Dear colleague,

Six first-order intensities from three pads of a resist-over-silicon target determine its overlay, the moduli of the two diffracted amplitudes and their relative phase, up to two discrete ambiguities. They also leave two relations with which you can test the model. I derive the inversion, apply it to a set of readings, and follow random and systematic errors into the result.

**The readings**

Each pad carries a resist grating above a silicon grating, both of pitch $P$ = 500 nm, with lines along $y$. The overlay $X$ is the unintended displacement of the resist lines towards $+x$, measured from the silicon lines. Each pad $j$ has in addition a programmed displacement, its bias $s_j$. The biases are $+s$, $-s$ and $P/2$, with $s$ = 20 nm.

Light of wavelength 450 nm, polarised along the lines, arrives from air at normal incidence. The wavelength is shorter than the pitch, so both first orders propagate. I call $+1$ the order that leaves towards $+x$.

The readings $I_{+1}$ and $I_{-1}$ below are made for this exercise and rounded as data would be. Each is a fraction of the incident power. Take their errors, rounding included, to be independent, with zero mean and a common standard deviation $\sigma$ = 0.00005. The last two columns hold the asymmetry $A_j=I_{+1}-I_{-1}$ and the sum $S_j=I_{+1}+I_{-1}$.

| Pad | Bias | $I_{+1}$ | $I_{-1}$ | $A_j$ | $S_j$ |
|---|---|---|---|---|---|
| 1 | $+s$ | 0.03244 | 0.04665 | -0.01421 | 0.07909 |
| 2 | $-s$ | 0.04336 | 0.03668 | 0.00668 | 0.08004 |
| 3 | $P/2$ | 0.01967 | 0.01572 | 0.00395 | 0.03539 |

**The model**

I use four premises, and the inferred parameters belong to the model they define.

1. The gratings are infinite and periodic and lie in a stack of planar, isotropic layers, which may absorb.
2. Light is scattered once: the diffracted field is kept to first order in the two modulations of the permittivity.
3. Each grating is mirror-symmetric about the centre of its lines.
4. The pads share the same layers, line profiles and overlay, and the two detection channels have the same gain.

Let fields vary in time as $e^{-i\omega t}$, and let order $m$ vary laterally as $e^{2\pi i m x/P}$. Expand the modulation of either grating about its own line centre as $\sum_m \epsilon_m(z)\,e^{2\pi i m x/P}$, where $z$ is the depth. Mirror symmetry gives $\epsilon_{+1}=\epsilon_{-1}$. In single scattering, the amplitude of order $m$ is a depth integral of $\epsilon_m(z)$ with a weight set by the planar stack and by the magnitude of the lateral wave number. That weight is the same for $m=\pm1$, so a centred symmetric grating sends equal amplitudes into its two first orders.

Call these amplitudes $a\,e^{i\phi_a}$ for the resist and $b\,e^{i\phi_b}$ for the silicon, with $a$ and $b$ positive and normalised so that a squared modulus is a fraction of the incident power. Define $\beta=\phi_b-\phi_a$. The optical constants and layer thicknesses enter through $a$, $b$ and $\beta$, which we shall infer.

Put the origin at the centre of a silicon line. Displacing the resist by $X+s_j$ replaces $x$ by $x-X-s_j$ in its expansion and multiplies its coefficient $\epsilon_m$ by $e^{-im\Theta_j}$, where

$$\Theta_j=\theta+\frac{2\pi s_j}{P},\qquad \theta=\frac{2\pi X}{P}.$$

Adding the two amplitudes gives, for $m=\pm1$,

$$I_m=\left|a\,e^{-im\Theta_j}+b\,e^{i\beta}\right|^2=a^2+b^2+2ab\cos(\beta+m\Theta_j).\tag{1}$$

The difference and the sum of the two orders are therefore

$$A_j=K\sin\Theta_j,\qquad S_j=2C+L\cos\Theta_j,\tag{2}$$

with

$$K=-4ab\sin\beta,\qquad L=4ab\cos\beta,\qquad C=a^2+b^2.$$

For a pad without bias the asymmetry is

$$I_{+1}-I_{-1}=-4ab\,\sin\beta\,\sin\frac{2\pi X}{P}.$$

Its sign reverses if you exchange the labels of the orders or define $\beta$ the other way round. One such pad gives the product $K\sin\theta$; the biases serve to separate the two factors.

Equation (1) is unchanged when $a$ and $b$ are exchanged, and also when $\pi$ is added to both $\theta$ and $\beta$. No choice of biases removes these two ambiguities. I resolve them by assuming that the resist is the stronger scatterer, $a>b$, and that $|X|<P/4$, so that $\cos\theta>0$.

**The overlay from two asymmetries**

With $\delta=2\pi s/P$, pads 1 and 2 give $A_1=K\sin(\theta+\delta)$ and $A_2=K\sin(\theta-\delta)$. The addition theorem separates these into

$$U\equiv\frac{A_1+A_2}{2\cos\delta}=K\sin\theta,\qquad V\equiv\frac{A_1-A_2}{2\sin\delta}=K\cos\theta.\tag{3}$$

Provided $K\neq0$ and $0<\delta<\pi/2$, it follows that

$$X=\frac{P}{2\pi}\arctan\!\left(\frac{A_1+A_2}{A_1-A_2}\,\tan\delta\right),\qquad K=\frac{V}{\cos\theta}.\tag{4}$$

A factor common to all readings, such as an error in the incident power, cancels from $X$. The readings give $U$ = -0.00389 and $V$ = -0.04200, hence $\theta$ = 0.0923 rad, $X$ = 7.34 nm and $K$ = -0.04218.

**The amplitudes and the phase from the sums**

Write $\bar S=(S_1+S_2)/2$. Equation (2) gives $\bar S=2C+L\cos\theta\cos\delta$, while the half-pitch bias of pad 3 gives $S_3=2C-L\cos\theta$. Solving this pair,

$$L=\frac{\bar S-S_3}{(1+\cos\delta)\cos\theta},\qquad C=\frac{\bar S+S_3\cos\delta}{2(1+\cos\delta)}.\tag{5}$$

With $M=4ab=\sqrt{K^2+L^2}$, the definitions of $K$, $L$ and $C$ invert to

$$\sin\beta=-\frac{K}{M},\qquad \cos\beta=\frac{L}{M},\qquad a\pm b=\sqrt{C\pm M/2}.\tag{6}$$

We find $L$ = 0.02254, $C$ = 0.02891 and $M$ = 0.04782. These satisfy $C>M/2$, the condition for real and distinct moduli, and yield $a$ = 0.1503, $b$ = 0.0796 and $\beta$ = 1.080 rad.

**How the random errors carry through**

I work to first order in the errors of the readings. Each asymmetry has variance $2\sigma^2$, and different pads are independent. The combinations $A_1+A_2$ and $A_1-A_2$ then each have variance $4\sigma^2$. Their covariance is the difference of the variances of $A_1$ and $A_2$, which is zero. By (3), $U$ and $V$ are uncorrelated, with standard deviations $\sigma/\cos\delta$ and $\sigma/\sin\delta$.

Differentiating $U=K\sin\theta$ and $V=K\cos\theta$ and solving for the changes of the parameters gives

$$\mathrm d\theta=\frac{\cos\theta\,\mathrm dU-\sin\theta\,\mathrm dV}{K},\qquad \mathrm dK=\sin\theta\,\mathrm dU+\cos\theta\,\mathrm dV.\tag{7}$$

The variances of uncorrelated terms add, so

$$\sigma_X=\frac{P}{2\pi}\,\frac{\sigma}{|K|}\sqrt{\frac{\cos^2\theta}{\cos^2\delta}+\frac{\sin^2\theta}{\sin^2\delta}},\qquad \sigma_K=\sigma\sqrt{\frac{\sin^2\theta}{\cos^2\delta}+\frac{\cos^2\theta}{\sin^2\delta}}.\tag{8}$$

For the other parameters, differentiate (5) and (6):

$$\mathrm dL=\frac{\mathrm d\bar S-\mathrm dS_3}{(1+\cos\delta)\cos\theta}+L\tan\theta\,\mathrm d\theta,\qquad \mathrm dC=\frac{\mathrm d\bar S+\cos\delta\,\mathrm dS_3}{2(1+\cos\delta)},$$

$$\mathrm dM=\frac{K\,\mathrm dK+L\,\mathrm dL}{M},\qquad \mathrm d\beta=\frac{K\,\mathrm dL-L\,\mathrm dK}{M^2},\qquad \mathrm d(a\pm b)=\frac{\mathrm dC\pm\mathrm dM/2}{2(a\pm b)}.$$

Successive substitution turns each differential into a linear combination $\sum_k c_k\,\mathrm dI_k$, where $k$ runs over the six readings. Its standard deviation is $\sigma\,(\sum_k c_k^2)^{1/2}$, which takes account of the correlations between the intermediate quantities. The results are these:

| Parameter | Value | Standard deviation |
|---|---|---|
| $X$ (nm) | 7.34 | 0.10 |
| $K$ | -0.04218 | 0.00020 |
| $a$ | 0.15029 | 0.00024 |
| $b$ | 0.07955 | 0.00042 |
| $\beta$ (rad) | 1.0801 | 0.0022 |

The divisor $a-b$ in the last differential makes the difference of the moduli less certain than their sum, here by a factor of 3.3. That divisor does not appear in (8), so nearly equal moduli do not spoil the overlay.

Equation (8) also tells you how to choose the bias. Since $\cos^2\delta+\sin^2\delta=1$, the Cauchy–Schwarz inequality gives

$$\frac{\cos^2\theta}{\cos^2\delta}+\frac{\sin^2\theta}{\sin^2\delta}\;\ge\;\left(\cos\theta+|\sin\theta|\right)^2,$$

with equality at $\tan^2\delta=|\tan\theta|$. For the overlay just found, the best bias is 23.5 nm, and adopting it would lower $\sigma_X$ by less than one per cent.

The phase enters $\sigma_X$ through $|K|=4ab\,|\sin\beta|$. At fixed $a$, $b$ and $\sigma$, bringing $\beta$ to $\pi/2$ would multiply $\sigma_X$ by 0.88. As $\sin\beta$ tends to zero, the asymmetry vanishes on every pad and $\sigma_X$ diverges.

If you replace the sines in (2) by their arguments, you obtain the estimate

$$X_{\rm lin}=s\,\frac{A_1+A_2}{A_1-A_2}=s\,\frac{\tan\theta}{\tan\delta}.$$

It equals 7.21 nm here and falls short of (4) by more than $\sigma_X$, so these readings call for the arctangent.

**Two tests of the model**

Four parameters have been drawn from six readings, and neither $A_3$ nor $S_1-S_2$ has been used. Equation (2) predicts $A_3=-K\sin\theta$ and $S_1-S_2=-2L\sin\theta\sin\delta$. For error-free readings, therefore, both of the following residuals vanish:

$$R_A=A_1+A_2+2A_3\cos\delta,\qquad R_S=S_1-S_2+2L\sin\theta\sin\delta.\tag{9}$$

The first is linear in the readings and has standard deviation $2\sigma\sqrt{1+2\cos^2\delta}$. The standard deviation of the second follows by the rule above from

$$\mathrm dR_S=\mathrm dS_1-\mathrm dS_2+2\sin\delta\,(\sin\theta\,\mathrm dL+L\cos\theta\,\mathrm d\theta).$$

The readings give $R_A$ = 0.00012 ± 0.00017 and $R_S$ = 0.00008 ± 0.00010. Both lie within one standard deviation of zero. Inserting the inferred parameters into (1) reproduces each of the six readings to better than $\sigma$.

The asymmetry $A_j$ of equation (2) is plotted against the bias, with $K$ = -0.04218 and $X$ = 7.34 nm held fixed. Pads 1 and 2 determine the curve, which crosses zero between them at $s_j=-X$, where the bias cancels the overlay. The asymmetry of pad 3 played no part in fixing it, so its agreement with the curve is the test expressed by $R_A$.

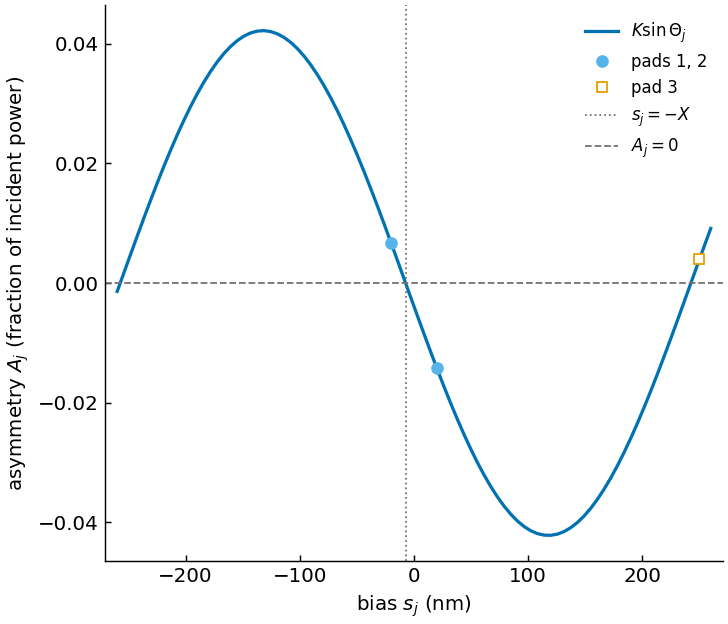

**How the systematic errors carry through**

First relax the premise of equal gains, and let the channels record $(1+g)I_{+1}$ and $(1-g)I_{-1}$. The recorded asymmetry becomes

$$A_j+gS_j=K\sin\Theta_j+2gC+gL\cos\Theta_j.$$

Next restore equal gains and relax the symmetry of the silicon grating. Its two first-order amplitudes, referred to the phase $\phi_a$, can be written $b(1+m\eta)\,e^{i(\beta+m\psi)}$, where $\eta$ measures the inequality of the moduli and $\psi$ that of the phases. Equation (1) becomes

$$I_m=a^2+b^2(1+m\eta)^2+2ab(1+m\eta)\cos\!\big(\beta+m(\Theta_j+\psi)\big),\tag{10}$$

and the asymmetry is

$$A_j=K\sin(\Theta_j+\psi)+4b^2\eta+\eta L\cos(\Theta_j+\psi).$$

Both faults thus add a term of the form $e_0+e_1\cos\Theta_j$, apart from the shift of $\Theta_j$ by $\psi$. Unequal gains have $e_0=2gC$ and $e_1=gL$; unequal moduli have $e_0=4b^2\eta$ and $e_1=\eta L$.

By (3), the added term changes $U$ by $e_0/\cos\delta+e_1\cos\theta$ and $V$ by $-e_1\sin\theta$. In $R_A$ the sine and cosine terms cancel between the three pads, and the constant survives. Equations (7) and (9) then give the error of the inferred overlay, to first order in the faults, and the change of the residual:

$$\Delta X=\frac{P}{2\pi}\left[\psi+\frac{1}{K}\left(e_0\,\frac{\cos\theta}{\cos\delta}+e_1\right)\right],\qquad \Delta R_A=2(1+\cos\delta)\,e_0.\tag{11}$$

The table evaluates (11) at the inferred parameters for three assumed faults, taken one at a time.

| Assumed fault | $\Delta X$ (nm) | $\Delta R_A$ in standard deviations of $R_A$ |
|---|---|---|
| $g$ = 0.01 | -1.55 | 13.4 |
| $\eta$ = 0.01 | -0.92 | 5.9 |
| $\psi$ = 0.01 rad | 0.80 | 0 |

The first two faults would each move $R_A$ by more than five standard deviations. Smaller ones can escape the test and still matter. A gain error that moves $R_A$ by one standard deviation shifts the overlay by 0.12 nm in magnitude, and an inequality of moduli that does the same shifts it by 0.16 nm. Both shifts exceed $\sigma_X$.

You can remove the gain error by turning the wafer through half a turn about its normal, with the gains held fixed. The two orders then exchange detectors, and the recorded asymmetry becomes $-A_j+gS_j$. Half the difference of the two recordings is $A_j$, whatever the line profile. The terms in $\eta$ and $\psi$ are part of $A_j$ and survive this step.

The phase $\psi$ enters (10) through the sum $\Theta_j+\psi$, so it changes every reading just as an extra overlay $P\psi/2\pi$ would. With this illumination, no further bias, repetition or half turn of the wafer separates the two. Under the four premises and with $|X|<P/4$, your overlay is $X$ = 7.34 ± 0.10 nm. If the silicon grating may have unequal phases, the same number measures $X+P\psi/2\pi$, and keeping that error below $\sigma_X$ requires independent evidence that $|\psi|$ is less than 0.0013 rad.